\section*{How a hydrogen Stark level responds to five changes}

I take hydrogen with a fixed nucleus, $H=-\nabla^2/2-1/r+fz$ in atomic units, in a field of 0.01 V/nm. I treat levels as power series in $f$, without tunnelling. For parabolic quantum numbers $(n_1,n_2,m)$ with $m\ge1$ I write $n=n_1+n_2+m+1$ and $k=n_1-n_2$. My reference state is $(1,1,2)$. Which way, and how far, does its level move when I change the field, the state, the order of approximation or the base function?

With $\xi=r+z$, $\eta=r-z$, $E=-\kappa^2/2$ and the wave function $(\xi\eta)^{-1/2}\psi_1(\xi)\psi_2(\eta)e^{im\phi}$, both factors obey
\begin{equation}
\psi''+R\psi=0,\qquad R=-\frac14+\frac{\nu}{y}+\frac{1-m^2}{4y^2}-\frac{\lambda y}{4}.
\end{equation}
Here $y=\kappa\xi$, $\lambda=f/\kappa^3$ for the first, $y=\kappa\eta$, $\lambda=-f/\kappa^3$ for the second, and the separation constants satisfy $\nu_1+\nu_2=1/\kappa$.

\subsection*{Phase integrals}

The functions $\psi_\pm=q^{-1/2}e^{\pm iw}$, $w=\int q\,dy$, are solutions if
\begin{equation}
\varepsilon[q]=\frac{R-q^2}{q^2}+q^{-3/2}\bigl(q^{-1/2}\bigr)''
\end{equation}
vanishes. I choose a base function $Q$ and put $q=QY$, $d\zeta=Q\,dy$, $\varepsilon_0=\varepsilon[Q]$. The condition becomes $Y^2=1+\varepsilon_0+Y^{1/2}\,d^2Y^{-1/2}/d\zeta^2$. Counting $\varepsilon_0$ and $d^2/d\zeta^2$ as small of second order gives
\begin{equation}
Y=1+Y_2+Y_4+\dots,\qquad Y_2=\frac{\varepsilon_0}{2},\qquad
Y_4=-\frac{\varepsilon_0^2}{8}-\frac18\frac{d^2\varepsilon_0}{d\zeta^2}.
\end{equation}
Stopping at $1$, $Y_2$ or $Y_4$ defines Fr\"oman's first, third or fifth order.

For a truncated $q$ I set $\psi=a_+\psi_++a_-\psi_-$ and $\psi'=a_+\psi_+'+a_-\psi_-'$, so that
\begin{equation}
\begin{pmatrix}a_+\\a_-\end{pmatrix}'=\frac{i\varepsilon q}{2}
\begin{pmatrix}1&e^{-2iw}\\-e^{2iw}&-1\end{pmatrix}
\begin{pmatrix}a_+\\a_-\end{pmatrix}.
\end{equation}
The trace is zero, so the $F$-matrix that propagates the coefficients has unit determinant. On a path with real $w$, iteration bounds the row-sum norm of $F-1$ by $e^\mu-1$, where $\mu=\int|\varepsilon q\,dy|$.

My base function has a free parameter $b>0$:
\begin{equation}
Q^2=-\frac14+\frac{\nu}{y}-\frac{b}{4y^2}-\frac{\lambda y}{4},\qquad
\varepsilon_0(0)=\sigma=\frac{m^2-b}{b}.
\end{equation}
For $b\ne m^2$ the first-order $\mu$ diverges logarithmically at the origin. For $b=m^2$, that is $Q^2=R-1/(4y^2)$, I find $\varepsilon_0=O(y)$. Since $d/d\zeta$ preserves this property, every correction to $Y$ is $O(y)$. In every order $\mu$ then converges at the origin, and the two functions have the Frobenius exponents $(1\pm m)/2$.

I quantise with $I=(2\pi)^{-1}\oint q\,dy=n_i+1/2$. The loop encloses the two zeros of $Q^2$ bounding the well, excludes the origin, and makes $\oint Q\,dy$ positive. After expansion in $\lambda$ it reduces to residues at zero and infinity:
\begin{equation}\label{eq:res}
I=-\frac{\sqrt b}{2}\,Y(0)-[y^{-1}]\Bigl(\sqrt{-Q^2}\;Y\Bigr).
\end{equation}
The bracket picks the coefficient of $1/y$ at large $y$, where the root tends to $1/2$ for $\lambda=0$. For $b=m^2$, through $\lambda^2$,
\begin{equation}\label{eq:action}
I=\nu-\frac m2-\frac{\lambda}{8}(12\nu^2-m^2+s)+\frac{5\lambda^2\nu}{16}(28\nu^2-3m^2+5s),
\end{equation}
with $s=0$ in first order and $s=1$ in third. My reference uses $b=m^2$ and $s=1$.

\subsection*{Predictions by reasoning}

At zero field $E=-1/(2n^2)$. Extra action $\Delta I$ in each well lowers $1/\kappa$ by $2\Delta I$, so $\Delta E\approx-2\Delta I/n^3$: more action means a lower level. For $k=0$ the terms linear in $\lambda$ cancel between the wells. The quadratic term adds action of order $\lambda^2\nu^3\sim f^2n^9$, so I expect a Stark shift near $-S$, with $S=n^6f^2$.

\begin{enumerate}
\item \emph{Double the field.} The quadratic shift quadruples, so the level should fall by about $3S$.
\item \emph{Move one quantum from $\eta$ to $\xi$, making $k=2$.} Since $\xi\sim n\nu_1$ and $\eta\sim n\nu_2$, the electron moves uphill in $z=(\xi-\eta)/2$ by about $nk$. The level should rise by about $2nf$.
\item \emph{Raise $m$ to 4 at fixed $n$ and $k$.} This removes a fraction of order $\Delta(m^2)/n^2$ of the added action. The level should rise by about $S\,\Delta(m^2)/n^2$.
\item \emph{Drop $Y_2$.} Its $\lambda^2$ contribution is positive and of relative order $1/n^2$. The level should rise by about $S/n^2$.
\item \emph{Take $Q^2=R$, so $b=m^2-1$, at zero field in first order.} The weaker barrier adds $(m-\sqrt b)/2$ to each action. The level should fall by about $(m-\sqrt b)/n^3$.
\end{enumerate}

\subsection*{Calculation}

With $N=n_i+(m+1)/2$, inverting \eqref{eq:action} gives
\begin{equation}
\nu=N+\frac{\lambda}{8}(12N^2-m^2+s)-\frac{\lambda^2N}{16}(68N^2-9m^2+19s).
\end{equation}
Rayleigh--Schr\"odinger theory for the eigenvalue $\nu$, with perturbation $\lambda y^2/4$, gives the same series with $s=1$. Adding both wells, with $N=(n\pm k)/2$, I obtain
\begin{equation}
\frac1\kappa=n+\frac{3nkf}{2\kappa^3}-\frac{nf^2}{16\kappa^6}(17n^2+51k^2-9m^2+19s),
\end{equation}
and, through $f^2$,
\begin{equation}\label{eq:energy}
E=-\frac1{2n^2}+\frac32nkf-\frac{n^4f^2}{16}(17n^2-3k^2-9m^2+19s).
\end{equation}
The reference Stark shift is $-0.164$ meV, against my estimate of $-0.161$ meV. Equation \eqref{eq:energy} settles changes 1 to 4.

For change 5, the corrections to $Y$ decay at least as $y^{-2}$ at zero field and leave no residue at infinity. Equation \eqref{eq:res} gives
\begin{equation}
E=-\frac{1}{2(n-\delta)^2},\qquad
\delta=m-\sqrt b\,\Bigl(1+\frac{\sigma}{2}-\frac{\sigma^2}{8}\Bigr),
\end{equation}
where first, third and fifth order keep one, two and three terms of the bracket.

\begin{center}
\begin{tabular}{lrr}
Change & Estimated $\Delta E$ (meV) & Calculated $\Delta E$ (meV)\\
\hline
1. Field doubled & $-0.482$ & $-0.492$\\
2. Quantum moved & $5.29$ & $7.94$\\
3. $m$ raised & $0.0772$ & $0.0434$\\
4. $Y_2$ dropped & $0.00643$ & $0.00764$\\
5. $Q^2=R$ & $-58.3$ & $-63.4$
\end{tabular}
\end{center}

Every predicted sign is right, and every size is within a factor of two. The first three changes move the level itself; the last two are errors of approximation.

With $Q^2=R$, the third and fifth orders leave errors of $4.48$ meV and $-0.726$ meV. The sign alternates because the bracket runs through partial sums of $\sqrt{1+\sigma}=m/\sqrt b$. Even the fifth-order error exceeds the reference Stark shift in magnitude, whereas $b=m^2$ makes $\delta$ vanish in every order.

The size of the zero-field error, $|\Delta E|$, is plotted against $\sigma=(m^2-b)/b$ for my reference state, with $n=5$ and $m=2$. As $b$ approaches $m^2$, the first-, third- and fifth-order errors fall as $\sigma$, $\sigma^2$ and $\sigma^3$. At $\sigma=0.333$, which is the choice $Q^2=R$, all three curves still lie above the horizontal line at 0.164 meV, the size of the reference Stark shift.

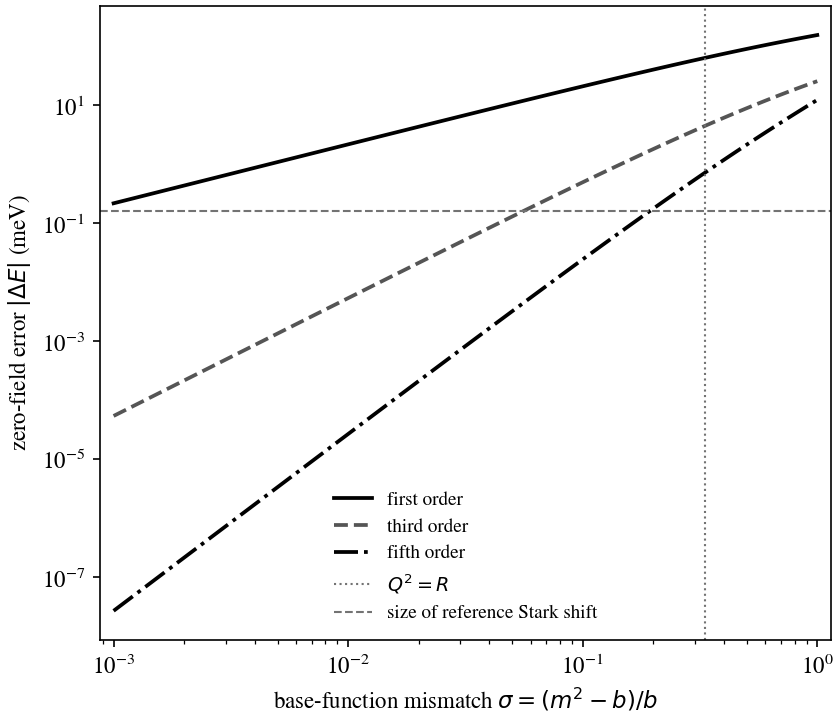

